Output decline of a shrinking-grain solid source

A solid source is modelled as a bed of n separate grains through which carrier gas passes at constant volume flow Q. The remaining mass is M, its initial value is M₀, and f = M/M₀ is the remaining mass fraction. The total grain surface is A, initially A₀. The vapour concentration c is a mass per volume, and c_s is its saturation value. The saturation of the outgoing gas is S = c_out/c_s, and the shortfall is ε = 1 − S.

The premises are these.

(a) The bed is isothermal, and the concentration at every grain surface is c_s, whatever the grain size.
(b) The mass flux leaving a surface is k(c_s − c), with one transfer coefficient k that stays constant as the grains shrink.
(c) The carrier enters free of vapour, and the vapour is treated as dilute, so that Q is the same all along the bed. All the gas crosses the bed in plug flow, without axial mixing.
(d) The gas is quasi-steady: the change of vapour stored between the grains is left out of the balance.
(e) The grains are equal at the start, keep their shape, and expose their full surface.
(f) The grains are redistributed through the bed so often that they all lose mass at the same rate and stay equal.

Problems 1 to 5 use all six premises. Problem 6 drops premise (f) and finds what remains true without it.

Problem 1. Surface from mass

Express the total surface A through the remaining mass fraction f. Show that the surface falls by a smaller fraction than the mass.

Solution. Let ℓ be a linear dimension of a grain. Since the shape is kept, the surface of one grain is αℓ² and its volume is βℓ³, with constants α and β set by the shape. For n grains of density ρ,

M = nρβℓ³,  A = nαℓ².

The number n, the density and the shape constants do not change. Dividing by the initial values gives

f = (ℓ/ℓ₀)³,  A/A₀ = (ℓ/ℓ₀)².

Eliminating ℓ/ℓ₀ = f^(1/3) yields

A = A₀ f^(2/3).

For 0 < f < 1 the ratio f^(2/3)/f = f^(−1/3) is greater than 1, so A/A₀ > f. The surface therefore falls by a smaller fraction than the mass. The shape constants have cancelled, so the law holds equally for spheres, cubes or any other shape that is kept during shrinkage.

Problem 2. Saturation from surface

At a given moment the bed has total surface A. Find the saturation S of the outgoing gas, and show that the spacing of the grains along the bed does not enter.

Solution. Let a be the grain surface that the gas has already passed, counted from the inlet, so that a runs from 0 to A. While passing the surface element da, the gas takes up vapour at the rate k(c_s − c) da. In the quasi-steady state this equals the increase of the vapour flow:

Q dc = k(c_s − c) da.

Separate the variables and integrate from c = 0 at a = 0 to c = c_out at a = A:

ln[c_s/(c_s − c_out)] = kA/Q.

Define the transfer-unit number N = kA/Q. It has no dimension, because k is a velocity and Q is a volume per time. Then

S = 1 − exp(−N).

The position along the bed has dropped out in favour of the surface passed. Loose and dense stretches therefore give the same S if their total surface is the same.

A second route leads to the same exponential. Divide the surface into m equal slices and let each take up vapour at the rate set by its entering gas. Each slice then multiplies the deficit c_s − c by 1 − N/m. After m slices the deficit is c_s(1 − N/m)^m, which tends to c_s exp(−N) as m → ∞.

Problem 3. The decline law and its inverse

Let N₀ = kA₀/Q be the initial transfer-unit number.

(i) Find S as a function of f.
(ii) Find the remaining mass fraction at which the shortfall reaches a chosen ε, and state which values of ε can be reached.
(iii) A grower may instead specify a fractional drop δ of the output from its initial value. Find the matching ε.

Solution. (i) With k and Q constant, N is proportional to A, and Problem 1 gives N = N₀ f^(2/3). Inserting this in the result of Problem 2,

S(f) = 1 − exp(−N₀ f^(2/3)).

(ii) The shortfall is ε = exp(−N₀ f^(2/3)). Taking logarithms, N₀ f^(2/3) = ln(1/ε), and hence

f_ε = [ln(1/ε)/N₀]^(3/2).

A remaining fraction cannot exceed 1, which requires ln(1/ε) ≤ N₀. The shortfalls that occur while solid remains are therefore

exp(−N₀) ≤ ε < 1.

The lower end is the shortfall of the fresh bed. A smaller shortfall is not met at any stage of the charge.

(iii) The delivered mass rate is Q c_s S, so at constant Q and c_s the output is proportional to S. The condition S(f) = (1 − δ)S(1) gives

ε = 1 − (1 − δ)[1 − exp(−N₀)] = δ + (1 − δ) exp(−N₀).

For 0 < δ < 1 this ε is larger than δ, because the fresh bed already falls short of saturation. The remaining fraction follows by putting this ε into the formula of part (ii).

Problem 4. How the decline steepens

Find the slope dS/df, show that the loss of output per unit of mass consumed grows throughout the life of the charge, and express the slope through ε.

Solution. Differentiating the law of Problem 3,

dS/df = (2/3) N₀ f^(−1/3) exp(−N₀ f^(2/3)).

This is positive, so S falls as f falls. A second differentiation gives

d²S/df² = −(2/9) N₀ f^(−4/3) [1 + 2N₀ f^(2/3)] exp(−N₀ f^(2/3)).

Every factor after the minus sign is positive for f > 0. The second derivative is therefore negative, and dS/df rises as f decreases. Equal portions of consumed mass cost more and more output.

To express the slope through the shortfall, use exp(−N₀ f^(2/3)) = ε and N₀ f^(−1/3) = ln(1/ε)/f. Then

dS/df = (2/3) ε ln(1/ε)/f.

At the start f = 1 and ε = exp(−N₀), so the initial slope is (2/3)N₀ exp(−N₀).

Problem 5. From mass fraction to running time

The carrier flows without interruption from t = 0. Find the time at which the remaining fraction is f, and show that the charge is exhausted after a finite time.

Solution. The solid loses what the gas carries away:

dM/dt = −Q c_s S.

Define τ = M₀/(Q c_s), the time in which a fully saturated flow would remove the whole charge. Then df/dt = −S/τ, and

t/τ = ∫ from f to 1 of df′/[1 − exp(−N₀ f′^(2/3))].

Put u = N₀ f′^(2/3). Then f′ = (u/N₀)^(3/2) and df′ = (3/2) N₀^(−3/2) √u du. With the identity 1/(1 − e^(−u)) = 1 + 1/(e^u − 1), the integral splits into two parts:

t/τ = 1 − f + (3/2) N₀^(−3/2) ∫ from N₀f^(2/3) to N₀ of √u/(e^u − 1) du.

The first part, 1 − f, is the time that a saturated flow would need. The second part is the delay caused by incomplete saturation.

For exhaustion set f = 0. Near u = 0 the integrand behaves as 1/√u, which is integrable, so the time t_end is finite. An upper bound follows by extending the integral to infinity. Expand 1/(e^u − 1) as the sum of e^(−ju) over j = 1, 2, 3, …. Each term gives

∫ from 0 to ∞ of √u e^(−ju) du = Γ(3/2) j^(−3/2),

and the sum over j is Γ(3/2) ζ(3/2), where ζ is the Riemann zeta function. With Γ(3/2) = √π/2,

t_end/τ < 1 + (3√π/4) ζ(3/2) N₀^(−3/2).

Problem 6. A bed whose grains stay in place

Drop premise (f): the grains now keep their order along the bed. Show that they do not stay equal. Then find bounds on S at a given total remaining fraction f, and bounds on the f at which a shortfall ε is reached.

Solution. Label each grain by x, the fraction of all grains that lie upstream of it, and treat x as continuous from 0 to 1. In the fresh bed the gas reaching x has passed the surface xA₀, so its deficit is c_s exp(−N₀x). The rate of mass loss per grain is proportional to this deficit. The first grain thus loses mass exp(N₀) times as fast as the last, and the grains become unequal.

Let w(x) be the remaining mass fraction of the grain at x, with 0 ≤ w ≤ 1. The total remaining fraction is the mean of w:

f = ∫ from 0 to 1 of w dx.

Problem 1 applies to each grain separately, and Problem 2 needs the total surface, whatever its distribution. Hence

S = 1 − exp(−N),  N = N₀ ∫ from 0 to 1 of w^(2/3) dx.

For the upper bound, note that w^(2/3) is a concave function of w and lies on or below its tangent at w = f:

w^(2/3) ≤ f^(2/3) + (2/3) f^(−1/3) (w − f).

On integration over x the last term vanishes, because the mean of w is f. This leaves N ≤ N₀ f^(2/3).

For the lower bound, w^(2/3) ≥ w holds for 0 ≤ w ≤ 1, so N ≥ N₀ f. Together,

1 − exp(−N₀ f) ≤ S ≤ 1 − exp(−N₀ f^(2/3)).

The upper bound belongs to equal grains, the case of Problem 3. The lower bound belongs to a bed in which each grain is either untouched or gone.

The profile w = x illustrates the order. Its mean is 1/2, and the integral of x^(2/3) is 3/5. This lies between f = 1/2 and f^(2/3) = 0.630.

When the shortfall equals ε, N = ln(1/ε). The inequalities N₀ f ≤ ln(1/ε) ≤ N₀ f^(2/3) then give

[ln(1/ε)/N₀]^(3/2) ≤ f ≤ ln(1/ε)/N₀.

At the same total remaining mass, redistribution that keeps the grains equal thus gives the highest saturation that the initial grains can provide. A bed left in place reaches a given shortfall with at least as much solid still unused.

Problem 7. Trimethylindium granules at high carrier flow

A bed of trimethylindium granules has N₀ = 6 at the high carrier flow at which it is run. The premises (a) to (f) are adopted for it.

(i) Find the shortfall of the fresh bed.
(ii) Find the remaining fraction and the running time at which the shortfall reaches 0.01, 0.05 and 0.1.
(iii) Find the remaining fraction at which the output has dropped by the fraction 0.01 from its initial value.
(iv) Compare the slope dS/df of the fresh bed with that at ε = 0.1, and find the time to exhaustion.
(v) Bracket the remaining fraction at ε = 0.01 if the granules are left in place.
(vi) Find the effect of halving the carrier flow on the remaining fraction at ε = 0.01, with k taken to be the same at both flows.

Solution. (i) The fresh bed has f = 1, so its shortfall is exp(−N₀) = 0.00248. All three chosen shortfalls are larger than this, and each is therefore reached while solid remains.

(ii) The remaining fraction is f_ε = [ln(1/ε)/N₀]^(3/2), and the time follows from the integral of Problem 5:

ε = 0.01: f = 0.672, consumed fraction 0.328, t/τ = 0.329
ε = 0.05: f = 0.353, consumed fraction 0.647, t/τ = 0.657
ε = 0.1: f = 0.238, consumed fraction 0.762, t/τ = 0.781

If the charge is replaced when the shortfall reaches 0.01, the fraction 0.672 of the original trimethylindium is left unused. Accepting a shortfall of 0.1 lowers the unused fraction to 0.238.

(iii) With δ = 0.01, Problem 3 gives ε = 0.01245. The remaining fraction is then f = 0.625. This is less than the value for ε = 0.01, because the drop is now counted from the initial output instead of from full saturation.

(iv) The initial slope is (2/3)N₀ exp(−N₀) = 0.00992. At ε = 0.1 the slope is (2/3) ε ln(1/ε)/f = 0.646, which is 65.1 times as large. The output is thus far less sensitive to consumption at the start than at this later stage. Exhaustion comes at t_end = 1.2356 τ, below the bound 1.2363 τ from Problem 5.

(v) For granules left in place, Problem 6 gives

0.672 ≤ f ≤ 0.768

at ε = 0.01. The lower end is the result for equal granules from part (ii).

The saturation S of the outgoing gas is plotted against the remaining fraction f for N₀ = 6, with equal granules as the upper curve and the lower bound for granules left in place beneath it. With equal granules, S stays close to 1 over most of the charge and drops steeply towards exhaustion. The shortfall ε = 0.1 is reached at f = 0.238 on the upper curve and at f = 0.384 on the lower one, and a bed left in place reaches it between these two values.

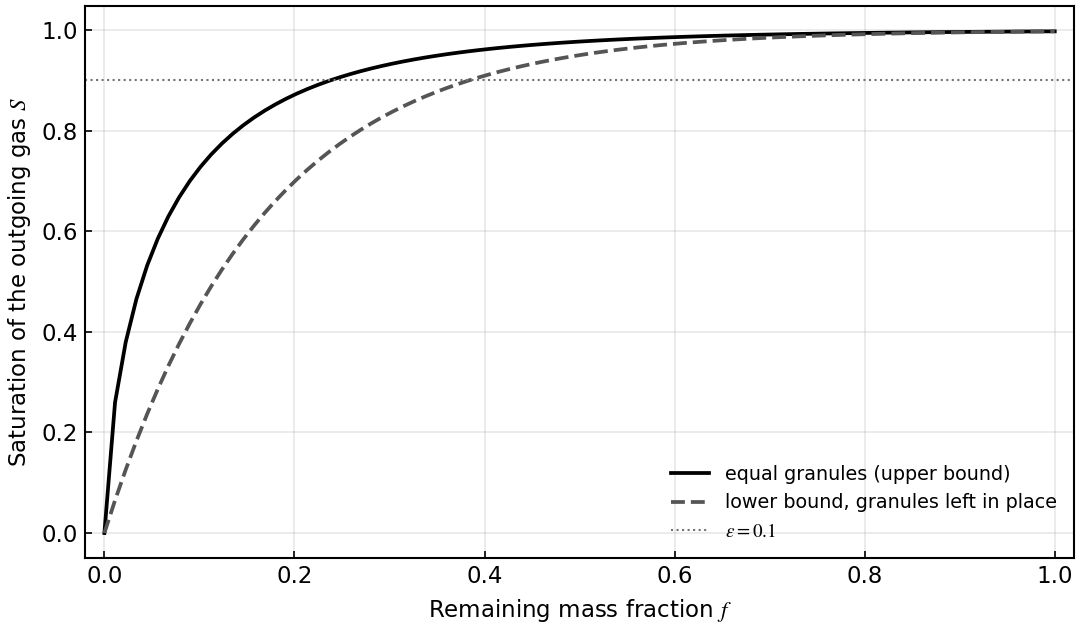

(vi) Since N₀ = kA₀/Q, halving Q at constant k doubles N₀ to 12. The formula for f_ε shows that f_ε is proportional to Q^(3/2), so the remaining fraction at the same shortfall is divided by 2^(3/2). At ε = 0.01 it falls from 0.672 to 0.238. More of the charge can be used before the shortfall is reached, while the delivered mass rate Q c_s S at that shortfall is half as large.

For the bed with equal granules and N₀ = 6, the decline law reads

S = 1 − exp(−6 f^(2/3)),  f_ε = [ln(1/ε)/6]^(3/2).